# Permanent dipole of parabolic states and the linear Stark effect

An electron bound to a point charge has stationary states whose charge cloud is displaced from the centre even when no field is applied. Among them are the parabolic states $|n_1 n_2 m\rangle$ with $n_1\ne n_2$. We construct these parabolic states, calculate their dipole moment, and show that a weak uniform field shifts each of them by an amount proportional to the field.

## 1. Premises and conventions

The derivation rests on four premises.

1. One electron, of charge $-e$ (with $e>0$) and mass $m_*$, obeys the nonrelativistic Schrödinger equation. Spin is left out, also when states are counted.
2. The electron is bound to a point charge $+Ze$ fixed at the origin, in a medium of uniform permittivity $\varepsilon$.
3. A static uniform field of strength $F$ points along $+z$. Its electrostatic potential is $-Fz$, so it adds $+eFz$ to the electron's energy.
4. The field is weak and is treated by first-order perturbation theory. The shift $\Delta E$ means the term in the energy that is linear in $F$. Section 7 gives the field scale against which $F$ is compared.

The Hamiltonian is then

$$H=-\frac{\hbar^2}{2m_*}\nabla^2-\frac{Ze^2}{4\pi\varepsilon r}+eFz .$$

We measure length, energy and field in the units

$$a=\frac{4\pi\varepsilon\hbar^2}{m_*e^2},\qquad E_a=\frac{\hbar^2}{m_*a^2},\qquad F_a=\frac{E_a}{ea}.$$

For a free atom, $m_*=m_e$ and $\varepsilon=\varepsilon_0$, so $a$ is the Bohr radius $a_0$ and $E_a$ is the hartree $E_h$. If $m_*$ is an isotropic effective mass and $\varepsilon$ is the permittivity of a host crystal, the same Hamiltonian defines the hydrogenic model of a donor in a semiconductor, and the results hold for that model in its own units. In either case,

$$H=H_0+Fz,\qquad H_0=-\tfrac12\nabla^2-\frac Zr. \tag{1}$$

The electric dipole moment is charge times position. In units of $ea$ its $z$ component is $d_z=-\langle z\rangle$.

We take one known result from the solution of $H_0$ in spherical coordinates. The bound levels are $E_n=-Z^2/(2n^2)$, and level $n$, called a shell, is spanned by the $n^2$ states $|n\,l\,m\rangle$ with $0\le l\le n-1$ and $|m|\le l$. Each of these has definite parity $(-1)^l$. Its probability density is therefore even under inversion, and its $\langle z\rangle$ is zero. A state of the shell with a dipole must mix even and odd $l$, and parabolic coordinates produce such mixtures directly.

## 2. Parabolic coordinates

Let $\rho$ be the distance from the $z$ axis and $\varphi$ the azimuth about it. Define

$$\xi=r+z,\qquad \eta=r-z,$$

each running from $0$ to $\infty$. The inverse relations are

$$r=\frac{\xi+\eta}{2},\qquad z=\frac{\xi-\eta}{2},\qquad \rho=\sqrt{\xi\eta}. \tag{2}$$

Points with $\xi>\eta$ lie on the $+z$ side of the origin, and points with $\eta>\xi$ lie on the $-z$ side.

Insert the differentials of (2) into the line element $ds^2=d\rho^2+dz^2+\rho^2d\varphi^2$. The cross term $+\tfrac12 d\xi\,d\eta$ from $d\rho^2$ cancels the cross term $-\tfrac12 d\xi\,d\eta$ from $dz^2$, which leaves

$$ds^2=\frac{\xi+\eta}{4\xi}\,d\xi^2+\frac{\xi+\eta}{4\eta}\,d\eta^2+\xi\eta\,d\varphi^2 .$$

The coordinates are thus orthogonal, and their scale factors are the square roots of the three coefficients. The product of the scale factors gives the volume element,

$$dV=\frac{\xi+\eta}{4}\,d\xi\,d\eta\,d\varphi. \tag{3}$$

The formula for the Laplacian in orthogonal coordinates gives

$$\nabla^2=\frac{4}{\xi+\eta}\left(\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right)+\frac{1}{\xi\eta}\,\partial_\varphi^2 .$$

Since $1/(\xi\eta)=(1/\xi+1/\eta)/(\xi+\eta)$, the azimuthal term can be shared between the two coordinates:

$$\nabla^2=\frac{4\,(D_\xi+D_\eta)}{\xi+\eta},\qquad D_\xi=\partial_\xi\,\xi\,\partial_\xi+\frac{1}{4\xi}\,\partial_\varphi^2. \tag{4}$$

Here $D_\eta$ is $D_\xi$ with $\eta$ in place of $\xi$.

## 3. The parabolic states

### Separating the variables

Multiply $(H-E)\psi=0$ by $-(\xi+\eta)/2$, which is $-r$. The Coulomb term becomes the constant $Z$. The field term becomes $-F(\xi^2-\eta^2)/4$, because $rz=(\xi^2-\eta^2)/4$. The equation reads

$$\left[D_\xi+D_\eta+\frac E2(\xi+\eta)-\frac F4(\xi^2-\eta^2)+Z\right]\psi=0 .$$

Try a product $\psi=f(\xi)\,g(\eta)\,e^{im\varphi}$. The wavefunction is single-valued, so $m$ is an integer; write $\mu=|m|$. After division by $\psi$, the equation says that a function of $\xi$ and a function of $\eta$ add up to a constant. Each is then a constant by itself, and

$$\frac{d}{d\xi}\left(\xi\frac{df}{d\xi}\right)+\left(Z_1+\frac{E\xi}{2}-\frac{\mu^2}{4\xi}-\frac{F\xi^2}{4}\right)f=0, \tag{5}$$

$$\frac{d}{d\eta}\left(\eta\frac{dg}{d\eta}\right)+\left(Z_2+\frac{E\eta}{2}-\frac{\mu^2}{4\eta}+\frac{F\eta^2}{4}\right)g=0. \tag{6}$$

The separation constants satisfy $Z_1+Z_2=Z$.

### Solving at zero field

Set $F=0$. For a bound state write $E=-\kappa^2/2$ with $\kappa>0$, and introduce

$$u=\kappa\xi,\qquad v=\kappa\eta,\qquad \lambda_1=\frac{Z_1}{\kappa},\qquad \lambda_2=\frac{Z_2}{\kappa}.$$

After division by $\kappa$, equations (5) and (6) take the same form,

$$\frac{d}{du}\left(u\frac{df}{du}\right)+\left(\lambda-\frac u4-\frac{\mu^2}{4u}\right)f=0. \tag{7}$$

Near $u=0$ one solution behaves as $u^{\mu/2}$. The other behaves as $u^{-\mu/2}$, or as $\ln u$ when $\mu=0$, and is rejected because it makes $\psi$ infinite on the $z$ axis. At large $u$ the exponential factors are $e^{\pm u/2}$, and a bound state needs the decaying one. We therefore put $f=u^{\mu/2}e^{-u/2}w(u)$, which turns (7) into

$$u\,w''+(\mu+1-u)\,w'+p\,w=0,\qquad p=\lambda-\frac{\mu+1}{2}.$$

For a power series $w=\sum_j c_ju^j$, collecting the terms in $u^j$ gives

$$c_{j+1}=\frac{j-p}{(j+1)(j+\mu+1)}\,c_j .$$

This is Kummer's series. If it does not terminate, its sum grows as $e^u$ times a power of $u$, and $f$ cannot be normalised. It terminates when $p$ is one of $0,1,2,\dots$, and $w$ is then proportional to the associated Laguerre polynomial $L_p^\mu(u)$. We use the convention $L_p^\mu(0)=(p+\mu)!/(p!\,\mu!)$ and define

$$f_p(u)=\sqrt{\frac{p!}{(p+\mu)!}}\;u^{\mu/2}e^{-u/2}L_p^\mu(u),\qquad \lambda=p+\frac{\mu+1}{2}. \tag{8}$$

### Quantum numbers and energy

Call the value of $p$ in the $\xi$ equation $n_1$, and its value in the $\eta$ equation $n_2$. The condition $Z_1+Z_2=Z$ is the same as $\lambda_1+\lambda_2=Z/\kappa$. With (8) it becomes

$$\frac Z\kappa=n_1+n_2+\mu+1\equiv n. \tag{9}$$

Hence $\kappa=Z/n$ and $E=-Z^2/(2n^2)$, so $n$ is the shell number of Section 1. The wavefunction of the state $|n_1n_2m\rangle$ is

$$\psi_{n_1n_2m}=C\,f_{n_1}(u)\,f_{n_2}(v)\,\frac{e^{im\varphi}}{\sqrt{2\pi}}, \tag{10}$$

with a positive normalisation constant $C$. All states of one shell have the same $\kappa$, and so they share the scaled coordinates $u$ and $v$.

## 4. Three integrals

The norm and the dipole both reduce to the one-dimensional integrals

$$J_j(p,q)=\int_0^\infty u^j f_p(u)\,f_q(u)\,du,\qquad j=0,1,2,$$

in which both functions have the same $\mu$. The orthogonality relation of the Laguerre polynomials is

$$\int_0^\infty u^\mu e^{-u}L_p^\mu L_q^\mu\,du=\frac{(p+\mu)!}{p!}\,\delta_{pq}.$$

With the prefactor chosen in (8), it states that the $f_p$ are orthonormal:

$$J_0(p,q)=\delta_{pq}. \tag{11}$$

The other two integrals follow from the three-term recurrence of the same polynomials,

$$uL_p^\mu=(2p+\mu+1)L_p^\mu-(p+1)L_{p+1}^\mu-(p+\mu)L_{p-1}^\mu .$$

Multiply it by the factors that turn $L_p^\mu$ into $f_p$, and absorb the ratios of the square roots into the coefficients. The result is

$$u f_p=s_pf_p-b_{p+1}f_{p+1}-b_pf_{p-1}, \tag{12}$$

where

$$s_p=2p+\mu+1,\qquad b_p=\sqrt{p(p+\mu)} .$$

For $p=0$ the last term is absent, since $b_0=0$. Multiplying (12) by $f_p$ and integrating with (11) picks out the first coefficient:

$$J_1(p,p)=s_p. \tag{13}$$

The integral $J_2(p,p)$ is the squared norm of the function $uf_p$. Equation (12) expands that function in orthonormal functions, so its squared norm is the sum of the squared coefficients, $s_p^2+b_{p+1}^2+b_p^2$. In terms of $s_p$,

$$b_p^2=\frac{(s_p-1)^2-\mu^2}{4},\qquad b_{p+1}^2=\frac{(s_p+1)^2-\mu^2}{4}.$$

Adding the three squares gives

$$J_2(p,p)=\frac{3s_p^2+1-\mu^2}{2}. \tag{14}$$

## 5. The permanent dipole

Define the difference $k=n_1-n_2$. From the definition of $s_p$ and from (9),

$$s_{n_1}+s_{n_2}=2n,\qquad s_{n_1}-s_{n_2}=2k. \tag{15}$$

**Normalisation.** In the scaled coordinates the volume element (3) is $(u+v)\,du\,dv\,d\varphi/(4\kappa^3)$. The azimuthal factor of (10) integrates to one. The term in $u$ gives $J_1$ for the first factor and $J_0$ for the second, and the term in $v$ gives the reverse. Therefore

$$1=\frac{C^2}{4\kappa^3}\,(s_{n_1}+s_{n_2})=\frac{C^2n}{2\kappa^3},\qquad C^2=\frac{2\kappa^3}{n}. \tag{16}$$

The constant is the same for every state of the shell.

**Mean position.** By (2), $z=(u-v)/(2\kappa)$. Its product with the volume element contains no mixed term in $uv$:

$$z\,dV=\frac{u^2-v^2}{8\kappa^4}\,du\,dv\,d\varphi. \tag{17}$$

The expectation value thus splits into two products of one-dimensional integrals. Their common prefactor is $C^2/(8\kappa^4)=1/(4n\kappa)=1/(4Z)$, and with (11),

$$\langle z\rangle=\frac{1}{4Z}\left[J_2(n_1,n_1)-J_2(n_2,n_2)\right].$$

The term $1-\mu^2$ in (14) is the same for both integrals and cancels. Equation (15) gives what remains:

$$J_2(n_1,n_1)-J_2(n_2,n_2)=\tfrac32\,(s_{n_1}+s_{n_2})(s_{n_1}-s_{n_2})=6nk. \tag{18}$$

The mean position of the electron, in units of $a$, is therefore

$$\boxed{\langle z\rangle=\frac32\,\frac{n\,(n_1-n_2)}{Z}} \tag{19}$$

and the dipole moment, in units of $ea$, is $d_z=-3nk/(2Z)$.

For $n_1>n_2$ the electron is displaced towards $+z$, and the dipole points along $-z$. The dipole is permanent in the sense that it belongs to a stationary state of the field-free Hamiltonian and does not change with time.

Inversion through the origin exchanges $\xi$ and $\eta$ and adds $\pi$ to $\varphi$. It therefore turns $|n_1n_2m\rangle$ into $(-1)^m|n_2n_1m\rangle$, a state with the same energy and the opposite dipole. A state with $k\ne0$ has no definite parity, so (19) agrees with the parity argument of Section 1.

For $Z=1$ and the state with $n_1=1$, $n_2=0$, $m=0$, which lies in shell $n=2$, equation (10) becomes

$$\psi=\frac{1}{4\sqrt\pi}\left[\left(1-\frac r2\right)-\frac z2\right]e^{-r/2}.$$

The term in round brackets is the even $2s$ part, and the term in $z$ is the odd $2p$ part. Their cross term in $|\psi|^2$ is odd in $z$ and produces $\langle z\rangle=3$, the value given by (19).

## 6. The first-order energy shift

### What degeneracy requires

Expand a perturbed state as $\psi^{(0)}+F\psi^{(1)}+\dots$ and its energy as $E_n+FE^{(1)}+\dots$, where $\psi^{(0)}$ is some combination of the states of shell $n$. The terms of first order in the Schrödinger equation are

$$(H_0-E_n)\,\psi^{(1)}+\left(z-E^{(1)}\right)\psi^{(0)}=0 .$$

Take the scalar product with any state $\chi$ of the shell. The first term vanishes, because $H_0$ is Hermitian and $H_0\chi=E_n\chi$. This leaves

$$\langle\chi|z|\psi^{(0)}\rangle=E^{(1)}\langle\chi|\psi^{(0)}\rangle .$$

So $E^{(1)}$ is an eigenvalue of the matrix of $z$ within the shell. To identify the expectation values (19) with these eigenvalues, we must show that the parabolic states form an orthonormal basis of the shell and that $z$ is diagonal in it.

### The matrix is diagonal

Take two different parabolic states of the same shell. If their values of $m$ differ, the integral over $\varphi$ makes both their overlap and their matrix element of $z$ vanish, since neither $z$ nor the volume element depends on $\varphi$.

If they have the same $m$, equations (16) and (17) give

$$\langle n_1'n_2'm|n_1n_2m\rangle=\frac{J_1(n_1',n_1)\,\delta_{n_2'n_2}+\delta_{n_1'n_1}\,J_1(n_2',n_2)}{2n},$$

$$\langle n_1'n_2'm|z|n_1n_2m\rangle=\frac{J_2(n_1',n_1)\,\delta_{n_2'n_2}-\delta_{n_1'n_1}\,J_2(n_2',n_2)}{4Z}.$$

Equal $n$ and equal $m$ imply $n_1'+n_2'=n_1+n_2$ by (9). Two different states must then differ in both indexes. Both Kronecker deltas are zero, and both expressions vanish.

It remains to count the states. For a given $m$, the index $n_1$ runs from $0$ to $n-\mu-1$ and fixes $n_2$, which gives $n-\mu$ states. The total is

$$n+2\sum_{\mu=1}^{n-1}(n-\mu)=n^2 .$$

These $n^2$ orthonormal states span the shell, and $z$ is diagonal among them. The first-order shift is thus $F\langle z\rangle$:

$$\boxed{\Delta E=\frac32\,\frac{n\,(n_1-n_2)}{Z}\,F} \tag{20}$$

With the units restored,

$$\langle z\rangle=\frac{3nk}{2Z}\,a,\qquad d_z=-e\langle z\rangle,\qquad \Delta E=-d_zF=\frac{3nk}{2Z}\,eaF. \tag{21}$$

This is the linear Stark effect. A state with $k>0$ has its dipole opposed to the field and moves up in energy, and a state with $k<0$ moves down. The ground state has $n_1=n_2=0$ and no linear shift.

### A check from the separated equations

Equations (5) and (6) hold with the field present, so they give a second route to the shift. In the scaled variable, (5) is an eigenvalue problem for $\lambda_1$:

$$\left[-\frac{d}{du}\,u\,\frac{d}{du}+\frac u4+\frac{\mu^2}{4u}+\frac{Fu^2}{4\kappa^3}\right]f=\lambda_1f .$$

At fixed $\mu$ its zero-field eigenvalues $s_p/2$ are nondegenerate. The first-order change of $\lambda_1$ is then the mean value of the last term in the bracket. The equation for $\lambda_2$ has the opposite sign of $F$, so

$$\lambda_1=\frac{s_{n_1}}{2}+\frac{F\,J_2(n_1,n_1)}{4\kappa^3},\qquad \lambda_2=\frac{s_{n_2}}{2}-\frac{F\,J_2(n_2,n_2)}{4\kappa^3}.$$

Add these, and use (15), (18) and $\lambda_1+\lambda_2=Z/\kappa$:

$$\frac Z\kappa=n+\frac{3nkF}{2\kappa^3}.$$

Put $\kappa=\kappa_0+\delta\kappa$ with $\kappa_0=Z/n$. To first order, $\delta\kappa=-3kF/(2\kappa_0^2)$. Since $E=-\kappa^2/2$, the shift is $\Delta E=-\kappa_0\,\delta\kappa=3nkF/(2Z)$, in agreement with (20).

## 7. The pattern of levels

Within a shell the shift depends on the quantum numbers through $k$ alone. For a fixed $m$, equation (9) gives $k=2n_1-(n-\mu-1)$, so

$$k=-(n-\mu-1),\;-(n-\mu-1)+2,\;\dots,\;n-\mu-1. \tag{22}$$

The states with $m=0$ supply every second integer from $-(n-1)$ to $n-1$. The states with $\mu=1$ supply the integers in between, and larger $\mu$ repeat values already present. **The shell therefore splits into $2n-1$ equally spaced levels.** In the units of (1) their spacing is

$$\delta E=\frac{3nF}{2Z}. \tag{23}$$

States of one and the same $m$ form a ladder with twice this spacing, $3nF/Z$.

To find the degeneracy of a level, note that $n_1+n_2=|k|+2\min(n_1,n_2)$. By (9), the allowed values of $\mu$ at fixed $k$ are $n-1-|k|$, $n-3-|k|$, and so on down to $1$ or $0$. Thus $m$ runs from $-(n-1-|k|)$ to $n-1-|k|$ in steps of two, and level $k$ holds $n-|k|$ states. The two outermost levels hold one state each, and the unshifted central level holds $n$. Levels $k$ and $-k$ have equal degeneracy and opposite shifts, so the mean energy of the shell is unchanged at first order.

The width of the pattern sets a scale for the field. By (20), the top level of shell $n$ rises by $3n(n-1)F/(2Z)$, and the bottom level of shell $n+1$ falls by $3(n+1)nF/(2Z)$. Together they close the gap between the shells by $3n^2F/Z$. At zero field that gap is

$$E_{n+1}-E_n=\frac{Z^2(2n+1)}{2n^2(n+1)^2}. \tag{24}$$

The two first-order levels meet at the field

$$F_\times=\frac{Z^3(2n+1)}{6n^4(n+1)^2}, \tag{25}$$

which approaches $Z^3/(3n^5)$ for large $n$. Premise 4 treats each shell separately, and we take $F/F_\times$ as the measure of how weak the field is: it is the fraction of the gap that the first-order shifts have closed.

## 8. The hidden symmetry behind the label $k$

The Coulomb Hamiltonian $H_0$ commutes with the angular momentum $\mathbf L$ and also with the Runge–Lenz vector

$$\mathbf A=\tfrac12(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)-Z\,\frac{\mathbf r}{r}.$$

Inserting $\mathbf p=-i\nabla$ and $\mathbf L=\mathbf r\times\mathbf p$ gives its $z$ component,

$$A_z=-z\nabla^2+(\mathbf r\cdot\nabla+1)\,\partial_z-\frac{Zz}{r}.$$

By the chain rule, $\mathbf r\cdot\nabla=\xi\partial_\xi+\eta\partial_\eta$ and $\partial_z=2(\xi\partial_\xi-\eta\partial_\eta)/(\xi+\eta)$. The middle term of $A_z$ is therefore $2(\xi D_\xi-\eta D_\eta)/(\xi+\eta)$. Adding the other two terms with the help of (2) and (4) gives

$$A_z=\frac{2(\eta D_\xi-\xi D_\eta)-Z(\xi-\eta)}{\xi+\eta}.$$

At zero field, (5) and (6) say that $D_\xi\psi=-(Z_1+E\xi/2)\psi$ and $D_\eta\psi=-(Z_2+E\eta/2)\psi$ for a parabolic state. When these are inserted, the terms in $E$ cancel and the numerator becomes $(Z_2-Z_1)(\xi+\eta)$. Since $Z_1-Z_2=\kappa(\lambda_1-\lambda_2)=Zk/n$,

$$A_z\,|n_1n_2m\rangle=-\frac{Zk}{n}\,|n_1n_2m\rangle .$$

The label $k$ thus measures a conserved quantity. Both $z$ and $A_z$ are diagonal in the parabolic basis of a shell, and comparison with (19) shows that, as matrices within that shell,

$$z=-\frac{3n^2}{2Z^2}\,A_z .$$

The permanent dipole is proportional to the conserved Runge–Lenz component, and the evenly spaced Stark levels reflect its evenly spaced eigenvalues.

## 9. Numerical illustration: high-$l$ states of sodium

Consider the valence electron of a sodium atom in the shell $n$ = 30, in a field of 10 V/cm. As a model, replace the nucleus and the ten inner electrons by a fixed point charge, with the assumed value $Z$ = 1, and set $m_*=m_e$ and $\varepsilon=\varepsilon_0$. The numbers below are those of this point-core model.

**Selecting high $l$.** We apply the model to states built from angular momenta at or above an assumed cutoff, $l_0$ = 4. A parabolic state is a combination of the spherical states $|n\,l\,m\rangle$ with the same $n$ and $m$, and these have $l\ge|m|$. Keeping the parabolic states with $|m|\ge l_0$ therefore meets the condition.

The centrifugal barrier holds these states away from the core. Setting the effective radial potential $-Z/r+l(l+1)/(2r^2)$ equal to $E_n$ gives the inner turning point

$$r_-=\frac{n^2}{Z}\left[1-\sqrt{1-\frac{l(l+1)}{n^2}}\right],$$

which increases with $l$. At the cutoff it is 10.1 Bohr radii, or 0.532 nm. Smaller radii are classically forbidden for every angular-momentum component of the selected states.

**Field scale.** The unit of field is $F_a$ = 5.14 × 10⁹ V/cm, so the applied field is 1.94 × 10⁻⁹ in the units of (1). The shell is bound by 15.1 meV. By (24), the gap to the next shell is 0.960 meV, or 232 GHz when divided by Planck's constant $h$. Equation (25) gives $F_\times$ = 67.2 V/cm. The ratio $F/F_\times$ is 0.149, so the first-order patterns of the two shells do not overlap.

Up to which shell does this field leave the first-order patterns of neighbouring shells apart? The plot shows $F_\times$ from (25) against $n$ for $Z$ = 1, together with its large-$n$ limit $Z^3F_a/(3n^5)$, which it approaches from below. The crossing field falls so steeply that it reaches the applied 10 V/cm near $n$ = 44, and for higher shells the patterns overlap.

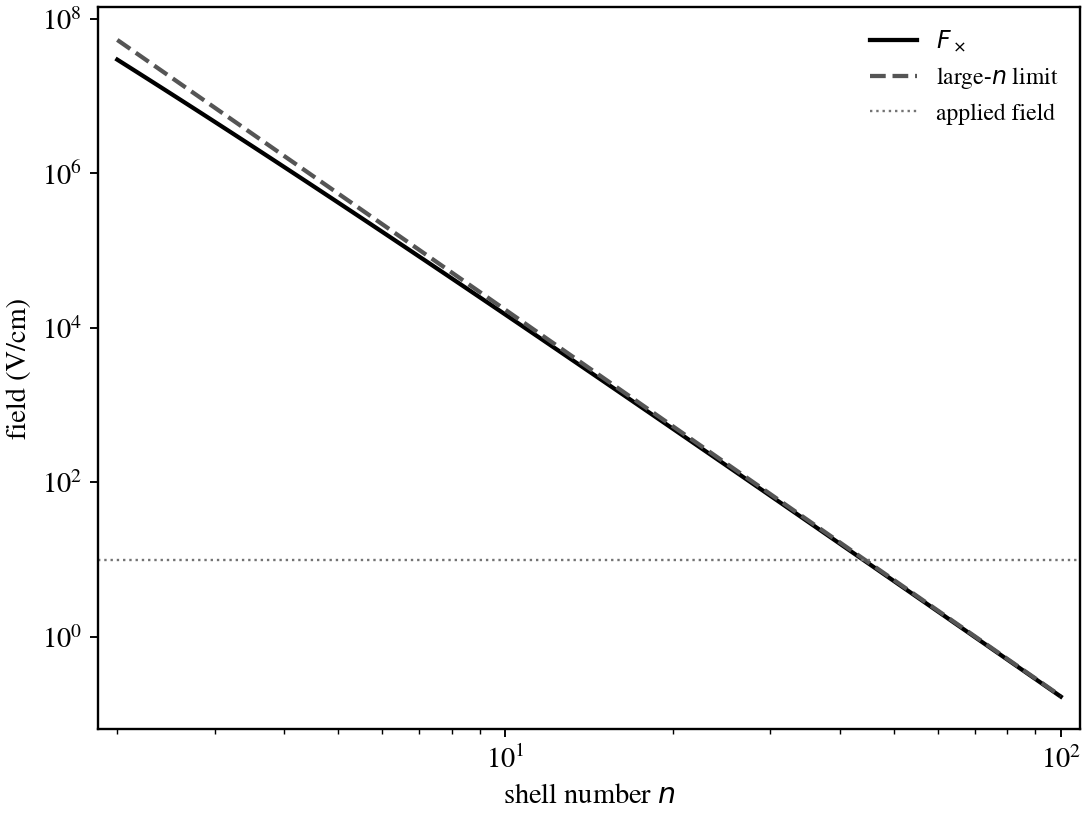

**Spacing.** By (21), each unit of $k$ displaces the electron by 2.38 nm and adds 114 debye to the magnitude of the dipole. The level spacing (23) is 2.38 × 10⁻⁶ eV, or 576 MHz. Within a ladder of fixed $m$ the spacing is 1.15 GHz.

**One ladder.** For $m=l_0$, equation (22) gives 26 states, with odd $k$ up to a magnitude of 25. Equation (21) gives the following values for five of them.

| $n_1$ | $n_2$ | $k$ | $\langle z\rangle$ (nm) | $d_z$ (debye) | $\Delta E/h$ (GHz) |
|---|---|---|---|---|---|
| 25 | 0 | 25 | 59.5 | −2860 | 14.4 |
| 19 | 6 | 13 | 31.0 | −1490 | 7.49 |
| 13 | 12 | 1 | 2.38 | −114 | 0.576 |
| 12 | 13 | −1 | −2.38 | 114 | −0.576 |
| 0 | 25 | −25 | −59.5 | 2860 | −14.4 |

**All selected states.** The complete Coulomb shell has 900 states in 59 levels. The selection $|m|\ge l_0$ keeps $(n-l_0)(n-l_0+1)$ of these states, which is 702. The ladders with $|m|=l_0+1$ supply the even values of $k$ between the odd ones, so the selected states occupy $2(n-l_0)-1$ levels. In the point-core model, the states with $|m|\ge l_0$ thus split into 51 levels, spaced by 576 MHz and spanning 28.8 GHz.